# Primary current distribution and resistance of a disk electrode

For a disk electrode of radius $a$ flush in an insulating plane, facing a distant counter electrode through an electrolyte of conductivity $\kappa$, I derive

$$\frac{i(r)}{i_\text{avg}}=\frac{1}{2\sqrt{1-r^2/a^2}},\qquad R=\frac{1}{4\kappa a}.$$

The disk stands for a round bump pad opened in a resist. My plan is to find coordinates in which the disk and the insulator are both coordinate surfaces, solve Laplace's equation there, and then confirm the answer by a second route that does not use those coordinates.

## Premises and conventions

I use cylindrical coordinates $(r,z)$ with the origin at the disk centre, and I write $\rho=\sqrt{r^2+z^2}$ for the distance from it. The premises are these.

1. The electrolyte fills $z>0$. Its conductivity $\kappa$ is uniform and its composition is uniform, so Ohm's law $\mathbf j=-\kappa\nabla\phi$ holds for the solution potential $\phi$.
2. The state is steady and no charge accumulates, so $\nabla\cdot\mathbf j=0$.
3. The resist has zero thickness in the model. It covers $z=0$, $r>a$, and passes no current.
4. The metal is an equipotential and the interface has no overpotential. The solution potential is therefore constant along the disk. This is what makes the distribution *primary*.
5. The counter electrode is infinitely far away, and $\phi$ tends to a constant $\phi_\infty$ there.
6. The potential is continuous up to the boundary, including the rim, and its gradient is continuous up to the insulator away from the rim.

The disk is a cathode, and I count its current density $i$ as positive when current flows from the solution into the metal. It is convenient to work with the potential drop

$$\psi=\phi_\infty-\phi .$$

Let $V>0$ be its value on the disk. Since $\mathbf j=\kappa\nabla\psi$ and current into the disk runs along $-z$,

$$i(r)=-\kappa\left.\frac{\partial\psi}{\partial z}\right|_{z=0^+}\qquad(r<a).$$

The first two premises give $\nabla^2\psi=0$. The complete problem is

$$\nabla^2\psi=0\ \ (z>0),\qquad \psi=V\ \ (z=0,\ r\le a),$$

$$\frac{\partial\psi}{\partial z}=0\ \ (z=0,\ r>a),\qquad \psi\to0\ \ (\rho\to\infty).$$

The resistance I want is $R=V/I$, where $I$ is the total current into the disk.

## The problem has at most one solution

I settle this first, because it lets me accept any function that meets the conditions, however I found it.

Let $u$ be the difference of two solutions. It is harmonic for $z>0$, vanishes on the disk and at infinity, and has zero normal derivative on the insulator. I extend it to $z<0$ by $u(r,-z)=u(r,z)$. By the reflection principle for harmonic functions, the zero normal derivative makes the extended $u$ harmonic across the insulator as well. So $u$ is harmonic in all space outside the disk, continuous everywhere, zero on the disk, and tends to zero at infinity.

Suppose $u$ were positive somewhere. Because it tends to zero at infinity, it would reach a positive maximum at some point outside the disk. The space outside the disk is connected, so the strong maximum principle would make $u$ equal to that positive constant throughout it. This contradicts $u\to0$ at infinity. The same argument applied to $-u$ excludes negative values. Hence $u=0$, and the solution is unique.

## Coordinates fitted to the disk

I introduce $\xi\ge0$ and $0\le\eta\le1$ through

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\,\eta .$$

Setting $\xi=0$ gives $z=0$ and $r=a\sqrt{1-\eta^2}\le a$, which is the disk. Setting $\eta=0$ gives $z=0$ and $r=a\sqrt{1+\xi^2}\ge a$, which is the insulator together with the rim. For $\xi>0$, eliminating $\eta$ gives

$$\frac{r^2}{a^2(1+\xi^2)}+\frac{z^2}{a^2\xi^2}=1,$$

so each surface of constant $\xi$ is half of a flattened spheroid.

I also need $\xi$ as an explicit function of position. Clearing the denominators in the last equation gives a quadratic in $\xi^2$,

$$a^2\xi^4-(\rho^2-a^2)\,\xi^2-z^2=0,$$

whose non-negative root is

$$\xi^2=\frac{\rho^2-a^2+\sqrt{(\rho^2-a^2)^2+4a^2z^2}}{2a^2}.$$

Four facts follow from this formula.

- $\xi$ is continuous on the closed half-space. It vanishes if and only if $z=0$ and $r\le a$: the quadratic with $\xi=0$ forces $z=0$, and the root then reads $\rho^2-a^2+|\rho^2-a^2|=0$.
- The inner square root vanishes at the rim alone. So $\xi$ is a smooth function of position wherever $\xi>0$, including the axis $r=0$.
- For $\rho>a$ the inner root is at least $\rho^2-a^2$, so $\xi^2\ge(\rho^2-a^2)/a^2$. Hence $\xi\to\infty$ in every direction as $\rho\to\infty$.
- $\xi^2$ depends on $z$ through $z^2$. On the insulator, where $\xi>0$, this gives $\partial\xi/\partial z=0$.

The last fact carries the insulating condition: any smooth function of $\xi$ alone has zero normal derivative on the resist. Since the disk is the surface $\xi=0$, such a function is also constant there. I therefore look for a solution $\psi=f(\xi)$.

## Laplace's equation for a function of $\xi$

The partial derivatives of the coordinates are

$$\frac{\partial r}{\partial\xi}=a\xi\sqrt{\frac{1-\eta^2}{1+\xi^2}},\qquad \frac{\partial z}{\partial\xi}=a\eta,$$

$$\frac{\partial r}{\partial\eta}=-a\eta\sqrt{\frac{1+\xi^2}{1-\eta^2}},\qquad \frac{\partial z}{\partial\eta}=a\xi .$$

The coordinates are orthogonal, because

$$\frac{\partial r}{\partial\xi}\frac{\partial r}{\partial\eta}+\frac{\partial z}{\partial\xi}\frac{\partial z}{\partial\eta}=-a^2\xi\eta+a^2\xi\eta=0 .$$

The squared scale factors are

$$h_\xi^2=a^2\left[\frac{\xi^2(1-\eta^2)}{1+\xi^2}+\eta^2\right]=a^2\,\frac{\xi^2+\eta^2}{1+\xi^2},$$

$$h_\eta^2=a^2\left[\frac{\eta^2(1+\xi^2)}{1-\eta^2}+\xi^2\right]=a^2\,\frac{\xi^2+\eta^2}{1-\eta^2},$$

and the azimuthal one is the distance from the axis, $h_\varphi=r=a\sqrt{(1+\xi^2)(1-\eta^2)}$.

In orthogonal coordinates the Laplacian of a function of $\xi$ alone is

$$\nabla^2f=\frac{1}{h_\xi h_\eta h_\varphi}\frac{\partial}{\partial\xi}\left(\frac{h_\eta h_\varphi}{h_\xi}\frac{df}{d\xi}\right).$$

The factor inside the bracket simplifies:

$$\frac{h_\eta h_\varphi}{h_\xi}=\sqrt{\frac{1+\xi^2}{1-\eta^2}}\;a\sqrt{(1+\xi^2)(1-\eta^2)}=a(1+\xi^2).$$

The variable $\eta$ has dropped out, so a solution that depends on $\xi$ alone is possible. Laplace's equation becomes

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{df}{d\xi}\right]=0 .$$

One integration gives $(1+\xi^2)f'=-C$, and a second gives $f=A-C\arctan\xi$. The disk condition $f(0)=V$ sets $A=V$. The far condition $f\to0$ as $\xi\to\infty$ sets $C=\frac{2}{\pi}V$. Therefore

$$\boxed{\psi=V\left(1-\frac{2}{\pi}\arctan\xi\right)}$$

The coordinate system is singular on the axis, where $\eta=1$. There $\psi$ is still smooth, so its Laplacian is continuous and vanishes on the axis too. Every condition of the problem is now met, and by uniqueness this is the solution.

## Current density on the disk

I fix $r<a$ and let $z\to0^+$. Since $\xi=0$ at $z=0$, the one-sided derivative of $\xi$ is the limit of $\xi/z$. From $z=a\xi\eta$,

$$\frac{\xi}{z}=\frac{1}{a\eta},\qquad \eta^2=1-\frac{r^2}{a^2(1+\xi^2)}\;\longrightarrow\;1-\frac{r^2}{a^2}.$$

Hence

$$\left.\frac{\partial\xi}{\partial z}\right|_{0^+}=\frac{1}{\sqrt{a^2-r^2}} .$$

At $\xi=0$ the derivative of $\arctan\xi$ is 1, so the chain rule gives

$$i(r)=\frac{2\kappa V}{\pi}\,\frac{1}{\sqrt{a^2-r^2}} .$$

The density is smallest at the centre, where it equals $2\kappa V/(\pi a)$, and grows without bound towards the rim.

## Total current, resistance and normalised distribution

The rim singularity is integrable. Since $-\sqrt{a^2-r^2}$ is an antiderivative of $r/\sqrt{a^2-r^2}$,

$$I=\int_0^a i(r)\,2\pi r\,dr=4\kappa V\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=4\kappa aV .$$

The resistance is therefore

$$\boxed{R=\frac{V}{I}=\frac{1}{4\kappa a}}$$

The average density is $i_\text{avg}=I/(\pi a^2)=4\kappa V/(\pi a)$. Dividing $i(r)$ by it,

$$\frac{i(r)}{i_\text{avg}}=\frac{2\kappa V}{\pi\sqrt{a^2-r^2}}\cdot\frac{\pi a}{4\kappa V},$$

and so

$$\boxed{\frac{i(r)}{i_\text{avg}}=\frac{1}{2\sqrt{1-r^2/a^2}}}$$

Neither $\kappa$ nor $V$ survives in the ratio. The shape of the primary distribution is set by geometry.

The far field gives the same total current. For large $\rho$, $\xi$ approaches $\rho/a$, and $1-(2/\pi)\arctan\xi=(2/\pi)\arctan(1/\xi)$. So $\psi$ approaches $\frac{2}{\pi}\frac{aV}{\rho}$. The current through a large hemisphere is then

$$2\pi\rho^2\,\kappa\,\frac{2}{\pi}\frac{aV}{\rho^2}=4\kappa aV,$$

as conservation of current requires.

## A second route: adding up point sinks

I now check that the density found above really holds the whole disk at the potential drop $V$, without using $\xi$ and $\eta$.

A point on the insulating plane that draws a current $dI$ from the half-space produces $\psi=dI/(2\pi\kappa d)$ at distance $d$. This function is harmonic away from the point. Its gradient is radial, so it has no component normal to the plane elsewhere on it. The current through a hemisphere of radius $d$ is $\kappa\,dI/(2\pi\kappa d^2)\cdot2\pi d^2=dI$, as it should be.

Let $P$ be a point on the disk at distance $p<a$ from the centre. I use polar coordinates $(s,\theta)$ about $P$, with $\theta$ measured from the outward radial direction. A disk element at $(s,\theta)$ lies at the radius given by $r^2=p^2+s^2+(2p\cos\theta)\,s$, so completing the square gives

$$a^2-r^2=c^2-(s+p\cos\theta)^2,\qquad c^2=a^2-p^2\sin^2\theta .$$

The area element is $s\,ds\,d\theta$, and its factor $s$ cancels the $1/s$ of the point-sink potential. Opposite rays join into one chord through $P$, so I let $s$ run over the full chord and $\theta$ over half a turn:

$$\psi(P)=\frac{1}{2\pi\kappa}\cdot\frac{2\kappa V}{\pi}\int_0^\pi d\theta\int_\text{chord}\frac{ds}{\sqrt{c^2-(s+p\cos\theta)^2}} .$$

The chord ends where $r=a$, that is, where $s+p\cos\theta=\pm c$. With $v=s+p\cos\theta$ the inner integral is

$$\int_{-c}^{c}\frac{dv}{\sqrt{c^2-v^2}}=\pi,$$

whatever the direction of the chord and the position of $P$. Thus

$$\psi(P)=\frac{V}{\pi^2}\cdot\pi\cdot\pi=V .$$

The inverse-square-root density makes the disk an equipotential, and the prefactor agrees with the first route.

## How the current is shared across the pad

The fraction of the current that enters inside radius $r$ is

$$F(r)=\frac1I\int_0^r i(r')\,2\pi r'\,dr'=1-\sqrt{1-r^2/a^2}.$$

Two consequences are useful for a pad.

**The circle of average density.** Setting $i=i_\text{avg}$ gives $\sqrt{1-r^2/a^2}=1/2$, so $r=\tfrac{\sqrt3}{2}a$. At this radius $F=1/2$. The area outside the circle is one quarter of the disk, and it takes half of the current.

The local current density, divided by its average, is plotted here against $r/a$; the curve is the same for every $a$, $\kappa$ and $V$. It is nearly flat around the centre, crosses the average at $r=\tfrac{\sqrt3}{2}a$ and then climbs steeply. The plot stops just short of the rim, where the density diverges.

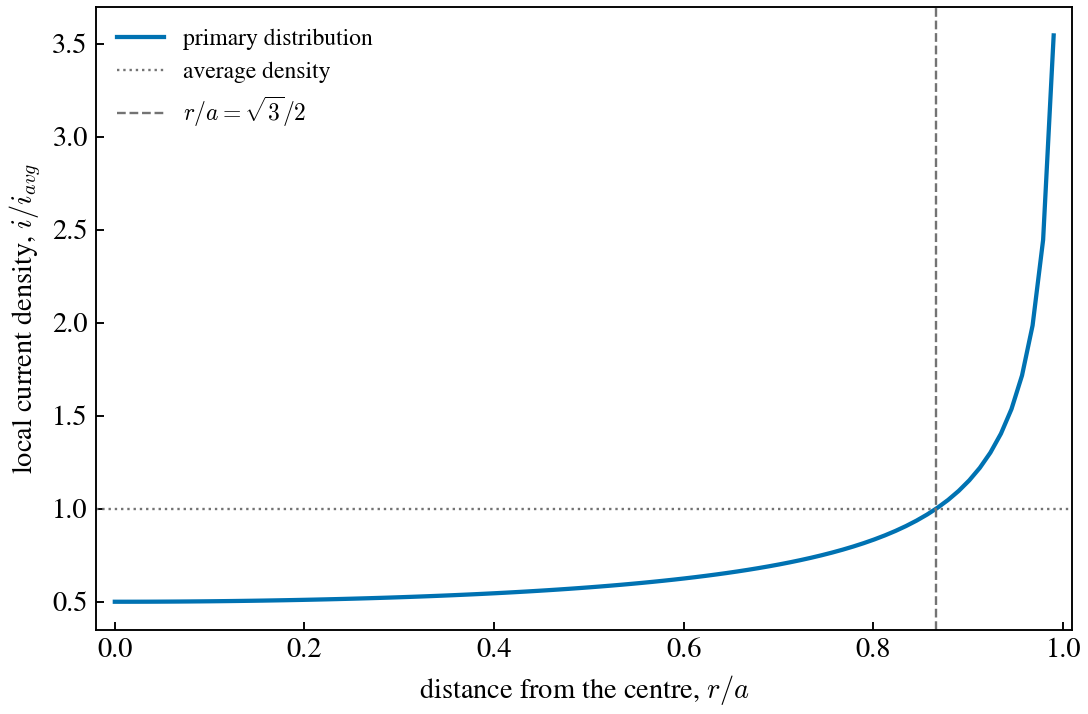

**The mean over an edge ring.** A ring from $r=b$ to $r=a$ takes the current fraction $\sqrt{1-b^2/a^2}$ on the area fraction $1-b^2/a^2$. Its mean density is therefore

$$\frac{\bar i_\text{ring}}{i_\text{avg}}=\frac{1}{\sqrt{1-b^2/a^2}} .$$

This is twice the local density at the inner edge $b$. It is finite for every ring of non-zero width, although the local density at the rim is not.

## What a distant counter electrode means

The solution also covers one family of counter electrodes at finite distance. I replace the far boundary by an equipotential half-spheroid $\xi=\xi_1$, whose apex lies at height $H=a\xi_1$ above the pad. Between the disk and this surface the same function of $\xi$ still satisfies Laplace's equation and the insulating condition. The current remains $4\kappa aV$, but the potential drop between the electrodes is now $\frac{2}{\pi}V\arctan\xi_1$. The resistance becomes

$$R_1=\frac{\arctan(H/a)}{2\pi\kappa a},$$

which tends to $1/(4\kappa a)$ as $H/a\to\infty$. The relative shortfall is

$$\frac{R-R_1}{R}=1-\frac2\pi\arctan\frac Ha=\frac2\pi\arctan\frac aH .$$

The normalised distribution $i/i_\text{avg}$ is the same for every member of this family, because moving the counter electrode changes the relation between current and applied drop, and not the shape of the field.

## What the missing overpotential means

Premise 4 removes the interface. To see what scale this involves, I consider an interface with a constant area resistance $\rho_s$. At the average density it would drop $\rho_s i_\text{avg}$, while the primary solution drops

$$V=IR=\frac{\pi a\,i_\text{avg}}{4\kappa}$$

in the electrolyte. The ratio of the two is

$$\frac{\rho_s i_\text{avg}}{V}=\frac{4\kappa\rho_s}{\pi a}.$$

The primary problem has $\rho_s=0$, so this ratio is zero in it. At fixed non-zero $\rho_s$ and $\kappa$ the ratio grows as $1/a$, so shrinking the pad moves the system away from the primary premise.

## Numerical illustration: a bump pad in a thin resist

I take a pad of diameter 50 µm, so $a=$ 25 µm, with the resist thickness set to zero as in premise 3. The model electrolyte has an assumed conductivity of 50 S/m. The prescribed average current density is 200 A/m².

The resistance and the total current are

$$R=\frac{1}{4\kappa a}=200\ \Omega,\qquad I=\pi a^2i_\text{avg}=3.93 × 10⁻⁷\ \text{A},$$

and the potential drop in the electrolyte is $V=IR=$ 7.85 × 10⁻⁵ V.

By the normalised distribution, the local density at the centre is half the average, 100 A/m². At three other radii it gives:

| $r/a$ | $r$ (µm) | $i/i_\text{avg}$ | $i$ (A/m²) |
|---|---|---|---|
| 0.5 | 12.5 | 0.577 | 115 |
| 0.8 | 20 | 0.833 | 167 |
| 0.960 | 24 | 1.79 | 357 |

The local density equals the average at $r=$ 21.7 µm. The outermost ring of width 1 µm covers 7.84 % of the pad area and takes 28 % of the current. Its mean density is 3.57 times the pad average.

For a half-spheroidal counter electrode with its apex 10 mm above the pad, the resistance lies below $1/(4\kappa a)$ by 0.159 %.

The area resistance at which an interface would drop as much as the electrolyte, at the average density, is $\pi a/(4\kappa)=$ 3.93 × 10⁻⁷ Ω m². The figures for this model pad belong to an interface whose area resistance is zero on that scale.